\section*{Response of the tilt of a semipolar nitride film relaxed by basal slip}

\subsection*{Question}

A film of In$_X$Ga$_{1-X}$N with $X=0.1$ lies on $(11\bar{2}2)$ GaN. Treat both as model wurtzite crystals with the following assumed parameters. The substrate has lattice constants $a=0.32$~nm and $c=0.52$~nm. The stress-free film has lattice constants $a(1+f_a)$ and $c(1+f_c)$, with misfits $f_a=0.11\,X$ and $f_c=0.10\,X$.

The surface normal lies at an angle $\theta$ from the $c$-axis. Straight misfit dislocations have glided on basal planes into the interface, where they run along $[1\bar{1}00]$ with even spacing $D$. Their Burgers vector is $\frac13[\bar{1}\bar{1}20]$, of length $a$. They relieve a plastic strain $p$ along the projected $c$-axis, equal to a fraction $r=0.5$ of the misfit in that direction.

\begin{enumerate}
\item Express the tilt $\alpha$ of the film through $p$ and $\theta$, and evaluate it for this reference film.
\item Predict by reasoning the sign and size of the response to each change below, made one at a time.
\begin{itemize}
\item[(a)] The indium fraction rises to $X=0.15$ at the same $r$.
\item[(b)] The spacing is halved at the same Burgers vector.
\item[(c)] The same $p$ is carried by dislocations whose Burgers vectors alternate between $\frac13[\bar{2}110]$ and $\frac13[1\bar{2}10]$.
\item[(d)] The growth plane becomes $(11\bar{2}1)$ or $(11\bar{2}4)$ at the same $p$.
\item[(e)] Both misfits change sign at the same $r$.
\item[(f)] A share $w=0.4$ of the same $p$ is carried by parallel dislocations with Burgers vector $\frac13[\bar{1}\bar{1}23]$.
\item[(g)] The film is made thicker or elastically stiffer at the same $p$.
\end{itemize}
\item Calculate the spacing and the tilt in each case.
\item Check the tilt of a fully relaxed film from the continuity of the basal planes.
\end{enumerate}

\subsection*{Solution}

\paragraph{1. Conventions and the tilt relation.}
Take right-handed axes with $z$ along the outward surface normal, $x$ along the projection of the $+c$ direction on the surface and $y$ along the dislocation lines. The unit vectors along the $+c$ direction and along $[\bar{1}\bar{1}20]$ are
\begin{equation}
\mathbf n=(\sin\theta,\,0,\,\cos\theta),\qquad
\mathbf s=(\cos\theta,\,0,\,-\sin\theta).
\end{equation}
The reciprocal-lattice vector of $(11\bar{2}l)$ has components $2/a$ along $[11\bar{2}0]$ and $l/c$ along $\mathbf n$, so
\begin{equation}\label{eq:theta}
\tan\theta=\frac{2c}{l\,a}.
\end{equation}
The growth planes of the film are its lattice planes with the indices of the substrate surface. The tilt $\alpha$ is the angle from $z$ to their normal, counted positive towards $+x$. The substrate is taken as thick and unbent, and distortions are averaged over the period $D$. We work to first order, which requires $|f_a|$, $|f_c|$, $|p|$ and $|p|\tan^2\theta$ to be much less than 1.

Let a lattice translation $\mathbf v$ of the substrate become $\mathbf v+\beta\mathbf v$ in the film. The distortion $\beta$ comprises misfit, elastic strain and rotation. A Burgers circuit that runs one period along $x$ on one side of the interface and returns on the other encloses one dislocation. We fix the sign of the Burgers vector $\mathbf b$ by letting $D\hat{\mathbf x}$ become $D\hat{\mathbf x}+\mathbf b$. A circuit along $y$ encloses no dislocation. Hence
\begin{equation}\label{eq:circuit}
\beta\hat{\mathbf x}=\frac{\mathbf b}{D},\qquad \beta\hat{\mathbf y}=0 .
\end{equation}
For several parallel arrays the contributions $\mathbf b/D$ add. The elastic constants enter through the remaining column $\beta\hat{\mathbf z}$, which adjusts to leave the surface free of traction.

The misfit is $f_c$ along $\mathbf n$ and $f_a$ across it. The misfit and the elastic strain along $x$ are therefore
\begin{equation}\label{eq:misfit}
f_x=f_a\cos^2\theta+f_c\sin^2\theta,\qquad
\varepsilon_{xx}=\frac{b_x}{D}-f_x .
\end{equation}
The strain relieved is $p=b_x/D=rf_x$, positive when compression is relieved.

The growth planes are spanned by $\hat{\mathbf x}+\mathbf b/D$ and $\hat{\mathbf y}$. The cross product of these vectors is $(-b_z/D,\,0,\,1+b_x/D)$, so to first order
\begin{equation}\label{eq:general}
p=\frac{b_x}{D},\qquad \alpha=-\frac{b_z}{D}.
\end{equation}
A basal Burgers vector has the form $\mathbf b=b_e\mathbf s+b_s\hat{\mathbf y}$, with edge part $b_e$ and screw part $b_s$. This gives
\begin{equation}\label{eq:basal}
p=\frac{b_e\cos\theta}{D},\qquad \alpha=\frac{b_e\sin\theta}{D}.
\end{equation}
Eliminating $b_e/D$ leaves
\begin{equation}\label{eq:tilt}
\alpha=p\tan\theta .
\end{equation}
At a given $p$, the tilt depends neither on the spacing nor on the length of the Burgers vector.

The reference model film has $l=2$ and $b_e=a$. Then $\theta=58.4^\circ$, $f_x=1.03\,\%$, $p=0.514\,\%$ and $D=32.6$~nm. Its tilt is $\alpha_0=0.478^\circ$. The sign is positive: the normal of the growth planes leans towards the projected $c$-axis.

\paragraph{2. Predictions.}

\emph{(a) More indium.} Both misfits are proportional to $X$, and $\theta$ is set by the substrate. At fixed $r$, both $p$ and $\alpha$ are proportional to $X$. The tilt keeps its sign and grows by the factor $1.5$.

\emph{(b) Half the spacing.} Twice as many dislocations of the same kind relieve twice the strain, so the tilt doubles. The spacing acts here by changing $p$, and the film becomes fully relaxed along $x$.

\emph{(c) Other basal Burgers vectors.} The two new vectors lie at $60^\circ$ on either side of $\mathbf s$. Each has $b_e=a/2$, and their screw parts cancel in pairs. The same $p$ requires half the spacing, so $b_e/D$ and the tilt are unchanged. Cases (b) and (c) thus have equal spacings, but tilts that differ by a factor of 2.

\emph{(d) Another growth plane.} A steeper basal plane turns more of the Burgers vector out of the interface, which gives more tilt per unit of relief. By \eqref{eq:theta}, $\tan\theta$ is proportional to $1/l$. The tilt doubles on $(11\bar{2}1)$ and halves on $(11\bar{2}4)$, with the same sign.

\emph{(e) Reversed misfit.} The film is now in tension, and relief requires $p<0$ and the opposite Burgers vector. The tilt keeps its magnitude and changes sign, so the normal leans away from the projected $c$-axis.

\emph{(f) A share of non-basal dislocations.} The new Burgers vector is $a\mathbf s+c\mathbf n$. Its $z$-component, $c\cos\theta-a\sin\theta$, vanishes because $\tan\theta=c/a$, and its $x$-component is $\sqrt{a^2+c^2}$. By \eqref{eq:general} these dislocations relieve strain without tilting the film. The tilt falls to
\begin{equation}\label{eq:share}
\alpha=(1-w)\,p\tan\theta .
\end{equation}
For this film, $\alpha/\tan\theta$ gives the basal share of the relief.

\emph{(g) Thickness and stiffness.} The growth planes are fixed by the two columns of $\beta$ in \eqref{eq:circuit}, which contain neither the thickness nor the elastic constants. At the same $p$ the tilt is unchanged.

\paragraph{3. Calculation.}
In each case the first relation of \eqref{eq:basal} links $D$ to the strain carried by basal dislocations, and the second gives $\alpha$. The table lists the results for the model, with $D$ the spacing of the basal dislocations.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $\theta$ (deg) & $p$ (\%) & $D$ (nm) & $\alpha$ (deg) & $\alpha/\alpha_0$\\
\hline
reference, (g) & 58.4 & 0.514 & 32.6 & 0.478 & 1\\
(a) & 58.4 & 0.771 & 21.8 & 0.717 & 1.50\\
(b) & 58.4 & 1.03 & 16.3 & 0.957 & 2.00\\
(c) & 58.4 & 0.514 & 16.3 & 0.478 & 1.00\\
(d) $(11\bar{2}1)$ & 72.9 & 0.514 & 18.3 & 0.957 & 2.00\\
(d) $(11\bar{2}4)$ & 39.1 & 0.514 & 48.3 & 0.239 & 0.50\\
(e) & 58.4 & $-0.514$ & 32.6 & $-0.478$ & $-1.00$\\
(f) & 58.4 & 0.514 & 54.4 & 0.287 & 0.60\\
\hline
\end{tabular}
\end{center}

The ratios agree with the predictions. In (f) the non-basal dislocations have the spacing $\sqrt{a^2+c^2}/(wp)=297$~nm.

In (d) the size of the response depends on what is held fixed. If $D$ is kept instead of $p$, \eqref{eq:basal} makes the tilt proportional to $\sin\theta$. The ratios are then $1.12$ on $(11\bar{2}1)$ and $0.740$ on $(11\bar{2}4)$, both closer to 1 than at fixed $p$.

The tilt rises ever more steeply with $\theta$ when the relief is held at $p=0.514\,\%$, but levels off towards $a/D=0.562^\circ$ when the spacing is held at $D=32.6$~nm. The two curves, both drawn for $b_e=a$, cross at the reference film on $(11\bar{2}2)$. At larger $\theta$ each dislocation relieves less strain, so keeping $p$ takes more of them and gives the larger tilt.

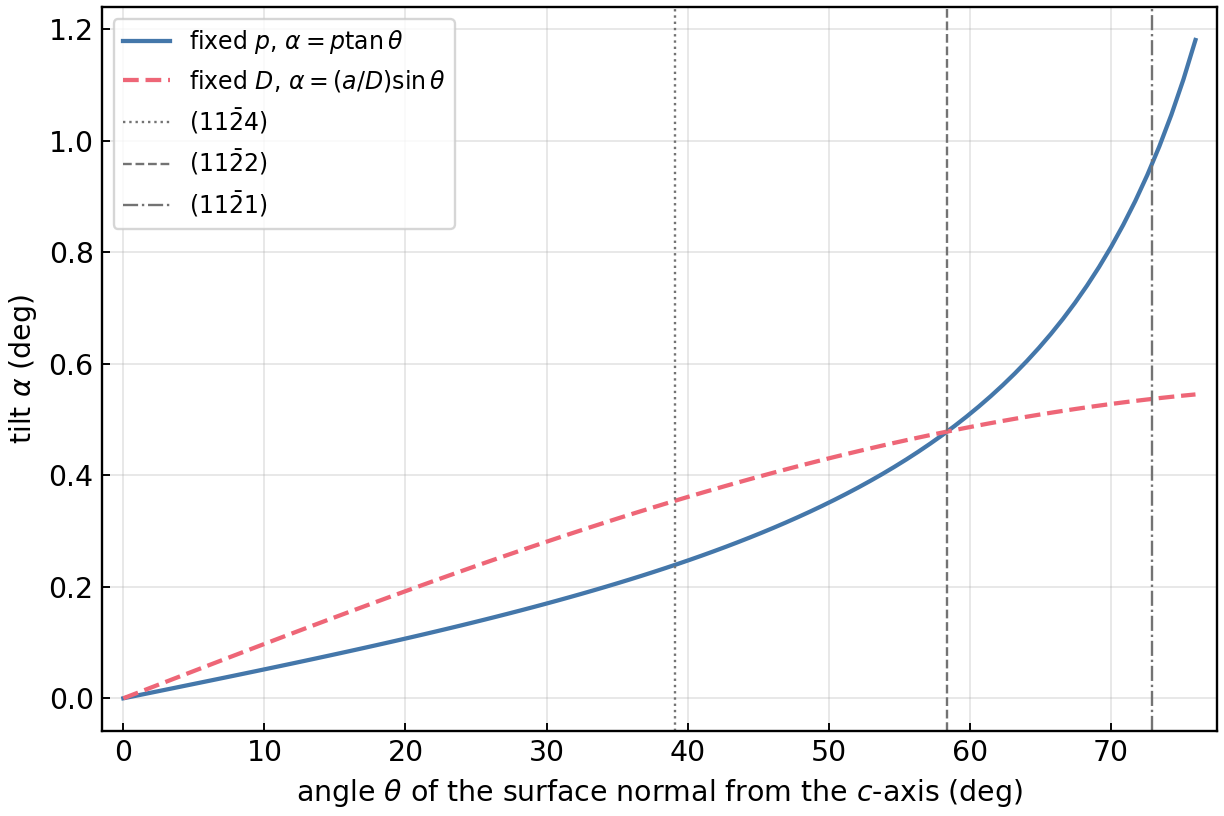

\paragraph{4. Check from the basal planes.}
A basal Burgers vector satisfies $\mathbf b\cdot\mathbf n=0$, so no basal plane ends at the interface. The traces of these planes therefore have the same period along $x$ in both crystals.

Take a stress-free film whose whole misfit is taken up by dislocations with basal Burgers vectors. Its $c$-axis lies at an angle $\theta_f$ from the normal of its growth planes, and hence at $\theta_f+\alpha$ from $z$. Equal periods require
\begin{equation}
\frac{c}{\sin\theta}=\frac{c\,(1+f_c)}{\sin(\theta_f+\alpha)},\qquad
\tan\theta_f=\frac{1+f_c}{1+f_a}\tan\theta ,
\end{equation}
so that, without expansion in the misfits,
\begin{equation}\label{eq:finite}
\alpha=\arcsin\!\big[(1+f_c)\sin\theta\big]-\theta_f .
\end{equation}
To first order the arcsine is $\theta+f_c\tan\theta$, and $\theta_f=\theta+(f_c-f_a)\sin\theta\cos\theta$. Their difference is
\begin{equation}
\alpha=\left(f_a\cos^2\theta+f_c\sin^2\theta\right)\tan\theta=f_x\tan\theta ,
\end{equation}
which is \eqref{eq:tilt} with $p=f_x$, in sign and in size. For the model film, \eqref{eq:finite} gives $0.969^\circ$. This exceeds the first-order value of case (b), $0.957^\circ$, by $1.3\,\%$.